# Triangle criterion for the gap of a strained honeycomb sheet

Dear colleague,

Stretching graphene can make its three nearest-neighbour hoppings unequal. Whether this opens a gap is decided, in the nearest-neighbour model, by a question of plane geometry: can three rods with lengths proportional to the hoppings be joined into a triangle? If they can, the two bands touch. If one rod is too long, the gap is twice its excess over the sum of the other two. For tension along the armchair direction the rods close into a triangle at every strain, so your sheet stays gapless within the model. Here is the full argument.

## Premises

1. The crystal is infinite and periodic, with two sites per cell, A and B. Each site carries one orbital, and orbitals on different sites are orthogonal.
2. Both sites have the same on-site energy, which I take as the zero of energy.
3. Electrons hop between nearest neighbours alone. An A site at $\mathbf R$ has B neighbours at $\mathbf R+\boldsymbol\delta_j$, $j=1,2,3$, with matrix elements $-t_j$ and $t_j>0$.
4. The ends of the three bond vectors do not lie on one line, so $\boldsymbol\delta_2-\boldsymbol\delta_1$ and $\boldsymbol\delta_3-\boldsymbol\delta_1$ are linearly independent.
5. Electrons do not interact, and spin enters as a twofold degeneracy. There is one electron per site.

I call the sheet gapless when the highest energy of the lower band equals the lowest energy of the upper band.

## Step 1: the bands

Take a Bloch state with amplitude $u_A e^{i\mathbf k\cdot\mathbf R}$ on the A site at $\mathbf R$ and $u_B e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\delta_j)}$ on its neighbour at $\mathbf R+\boldsymbol\delta_j$. The Schrödinger equation on the two kinds of site reads

$$E\,u_A=-f(\mathbf k)\,u_B,\qquad E\,u_B=-f^*(\mathbf k)\,u_A,\qquad f(\mathbf k)=\sum_{j=1}^{3}t_j e^{i\mathbf k\cdot\boldsymbol\delta_j}.$$

A nonzero solution requires $E^2=|f|^2$, so the bands are

$$E_\pm(\mathbf k)=\pm|f(\mathbf k)|.$$

With two electrons per cell and two spin states per orbital level, the lower band is full and the upper one empty. The top of the lower band is $-\min|f|$ and the bottom of the upper band is $+\min|f|$. Hence

$$E_g=2\min_{\mathbf k}|f(\mathbf k)|.$$

The minimum exists because $|f|$ is continuous and periodic in $\mathbf k$.

## Step 2: from wavevectors to two free phases

A common phase factor does not change a modulus. Dividing $f$ by $e^{i\mathbf k\cdot\boldsymbol\delta_1}$ gives

$$|f|=|g|,\qquad g(\theta,\varphi)=t_1+t_2e^{i\theta}+t_3e^{i\varphi},$$

$$\theta=\mathbf k\cdot(\boldsymbol\delta_2-\boldsymbol\delta_1),\qquad \varphi=\mathbf k\cdot(\boldsymbol\delta_3-\boldsymbol\delta_1).$$

By premise 4 these two linear equations can be solved for $\mathbf k$ whatever real values $\theta$ and $\varphi$ have. Minimising over $\mathbf k$ is therefore the same as minimising over two independent phases. The bond lengths and angles have dropped out of the gap, except through the values of the $t_j$.

Picture $g$ as three arrows laid end to end in the complex plane, with fixed lengths $t_1,t_2,t_3$ and freely chosen directions for the second and third. The gap is twice the smallest distance between the start and the end of this chain.

Now number the bonds so that $t_1$ is the largest hopping. Then $t_2<t_1+t_3$ and $t_3<t_1+t_2$ hold automatically, since every hopping is positive. The condition that no hopping exceeds the sum of the other two reduces to $t_1\le t_2+t_3$.

## Step 3: one hopping too large

Let $t_1>t_2+t_3$. Applying the triangle inequality twice,

$$|g|\ \ge\ t_1-\left|t_2e^{i\theta}+t_3e^{i\varphi}\right|\ \ge\ t_1-t_2-t_3\ >\ 0.$$

The bound is reached at $\theta=\varphi=\pi$, where $g=t_1-t_2-t_3$. So it is the minimum, and

$$E_g=2(t_1-t_2-t_3)\qquad\text{for } t_1>t_2+t_3.$$

The band edges sit at this one point of the Brillouin zone. To see this, note that equality in the second inequality requires $e^{i\theta}=e^{i\varphi}$. Then

$$|g|^2=(t_1-t_2-t_3)^2+2t_1(t_2+t_3)(1+\cos\theta),$$

which equals the squared bound when $\cos\theta=-1$ and exceeds it otherwise.

## Step 4: the triangle closes

Let $t_1\le t_2+t_3$. I now construct a zero of $g$. Define two angles $\alpha$ and $\beta$ between $0$ and $\pi$ by

$$\cos\alpha=\frac{t_1^2+t_2^2-t_3^2}{2t_1t_2},\qquad \cos\beta=\frac{t_1^2+t_3^2-t_2^2}{2t_1t_3}.$$

They exist if both right-hand sides lie between $-1$ and $1$. For the first,

$$1-\cos\alpha=\frac{(t_2+t_3-t_1)(t_1+t_3-t_2)}{2t_1t_2},\qquad 1+\cos\alpha=\frac{(t_1+t_2-t_3)(t_1+t_2+t_3)}{2t_1t_2}.$$

Every factor is nonnegative when no hopping exceeds the sum of the other two. Exchanging $t_2$ and $t_3$ proves the same for $\cos\beta$.

Next, the definitions give

$$t_2\cos\alpha+t_3\cos\beta=\frac{2t_1^2}{2t_1}=t_1.$$

They also give

$$t_2^2\cos^2\alpha-t_3^2\cos^2\beta=\frac{(t_1^2+t_2^2-t_3^2)^2-(t_1^2+t_3^2-t_2^2)^2}{4t_1^2}=t_2^2-t_3^2,$$

where the numerator factors as $2t_1^2\cdot 2(t_2^2-t_3^2)$. Rearranged, this says $t_2^2\sin^2\alpha=t_3^2\sin^2\beta$. Both sines are nonnegative, so $t_2\sin\alpha=t_3\sin\beta$. Real and imaginary parts together read

$$t_2e^{-i\alpha}+t_3e^{i\beta}=t_1.$$

Choosing $\theta=\pi-\alpha$ and $\varphi=\pi+\beta$ turns this into $g=0$. The bands touch at $E=0$.

Steps 3 and 4 cover all cases, so the criterion holds in both directions:

$$\boxed{E_g=2\max(0,\;t_1-t_2-t_3),\qquad t_1\ \text{the largest hopping.}}$$

The construction in this step used the three triangle inequalities and not the ordering of the hoppings. The formulas for $\alpha$ and $\beta$ therefore hold for any numbering of the bonds, a freedom I use in the illustration.

## Step 5: how many touchings, and of what shape

If $g=0$, then $|t_1+t_2e^{i\theta}|=t_3$. Squaring gives $\cos\theta=-\cos\alpha$, so $\theta=\pi\mp\alpha$ up to multiples of $2\pi$. Each choice fixes $e^{i\varphi}=-(t_1+t_2e^{i\theta})/t_3$. When all three triangle inequalities are strict, $0<\alpha<\pi$ and there are two touching points per Brillouin zone. They correspond to the triangle and its mirror image.

Near the first of them, write $\theta=\pi-\alpha+x$ and $\varphi=\pi+\beta+y$. To first order,

$$g\simeq -i\left(t_2e^{-i\alpha}x+t_3e^{i\beta}y\right).$$

The two complex coefficients are not parallel if $t_2t_3\sin(\alpha+\beta)\neq0$. This quantity is twice the area of the triangle, and Heron's formula gives

$$t_2t_3\sin(\alpha+\beta)=\tfrac12\sqrt{(t_1+t_2+t_3)(t_2+t_3-t_1)(t_1+t_3-t_2)(t_1+t_2-t_3)}.$$

For strict inequalities it is positive. Then $|g|$ rises linearly in every direction, and the touching is a Dirac cone, in general an elliptical one. The mirror-image point has the same property, because $g(-\theta,-\varphi)=g^*(\theta,\varphi)$.

At the threshold $t_1=t_2+t_3$ the triangle is flat, $\alpha=\beta=0$, and the two cones have merged at $\theta=\varphi=\pi$. Along the line $t_2x+t_3y=0$ the linear term vanishes, and expanding to second order leaves

$$g\simeq\frac{t_2(t_2+t_3)}{2t_3}\,x^2 .$$

To open a gap, strain must therefore first bring the two cones together. As long as the triangle has a nonzero area, a sufficiently small change of the three hoppings keeps the three triangle inequalities strict and leaves the gap at zero.

## Illustration: armchair tension of 20 percent

The armchair direction is parallel to one of the three bonds. Let $y$ point along it, let $x$ point across it, and let $a$ be the unstrained bond length. The unstrained bonds are $a(0,1)$ and $a(\pm\sqrt3/2,-1/2)$.

I treat a model sheet in which every atom follows the homogeneous deformation: lengths along $y$ are multiplied by $1+\varepsilon$ and lengths along $x$ by $1-\nu\varepsilon$. The parallel bond and the two oblique bonds then have lengths

$$d_\parallel=a(1+\varepsilon),\qquad d_o=\frac a2\sqrt{3(1-\nu\varepsilon)^2+(1+\varepsilon)^2}.$$

For the hopping I take the model law $t(d)=t_0\exp[-\kappa(d/a-1)]$. The parameters are assumed: $\nu=$ 0.15, $\kappa=$ 3 and $t_0=$ 2.7 eV. The results below belong to this model.

At $\varepsilon=$ 20 percent the numbers are:

| Bond | Length $d/a$ | Hopping (eV) |
|---|---|---|
| parallel to the tension (one) | 1.200 | 1.48 |
| oblique (two) | 1.032 | 2.45 |

The largest hopping is that of the oblique bonds, $t_o$, and it occurs twice. In the numbering of the criterion, $t_1=t_2=t_o$ and $t_3=t_\parallel$, so

$$t_1-t_2-t_3=-t_\parallel<0\quad\Rightarrow\quad E_g=0.$$

For these rods to fail to close, the parallel hopping would have to exceed $2t_o$, which is 4.90 eV. Tension drives it the other way.

This conclusion does not depend on the assumed numbers. For $\varepsilon>0$, $\nu\ge0$ and $\nu\varepsilon<1$,

$$d_\parallel^2-d_o^2=\tfrac34a^2\left[(1+\varepsilon)^2-(1-\nu\varepsilon)^2\right]>0.$$

Any positive hopping law that decreases with distance then gives $t_\parallel<t_o$, and the triangle closes.

What the tension does change is the position of the cones. On the line $k_y=0$,

$$f=t_\parallel+2t_o\cos\!\left(\tfrac{\sqrt3}{2}(1-\nu\varepsilon)k_xa\right),$$

which vanishes at

$$k_xa=\pm\frac{2(\pi-\alpha)}{\sqrt3\,(1-\nu\varepsilon)},\qquad \cos\alpha=\frac{t_\parallel}{2t_o}.$$

Here the parallel bond is number 1 in the formula for $\alpha$. The angle grows from 60° without strain to 72.4°, while merging would need $\alpha=0$. The cone at positive $k_x$ moves from $k_xa=$ 2.42 to $k_xa=$ 2.24. Your stretched model sheet thus has two displaced Dirac cones and a gap of zero.

The unstrained sheet and the sheet under 20 percent armchair tension are compared here by their bands on the line $k_y=0$, near the cone at positive $k_x$, with $\nu=$ 0.15, $\kappa=$ 3 and $t_0=$ 2.7 eV. Since $f$ is real on this line, the bands $\pm|f|$ are drawn as the two branches $E=f$ and $E=-f$. In both sheets the branches cross at $E=0$, and tension moves the crossing to smaller $k_xa$ without opening a gap.

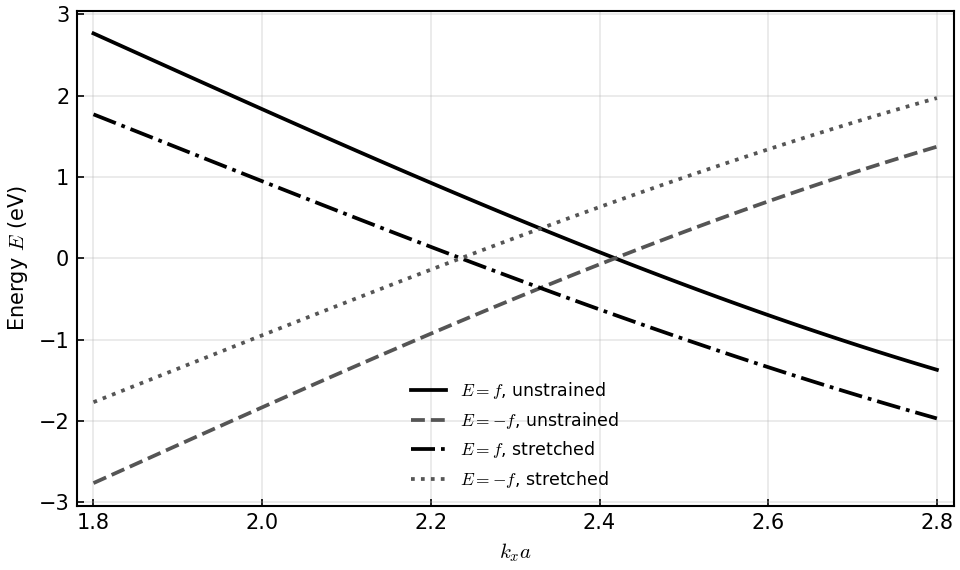

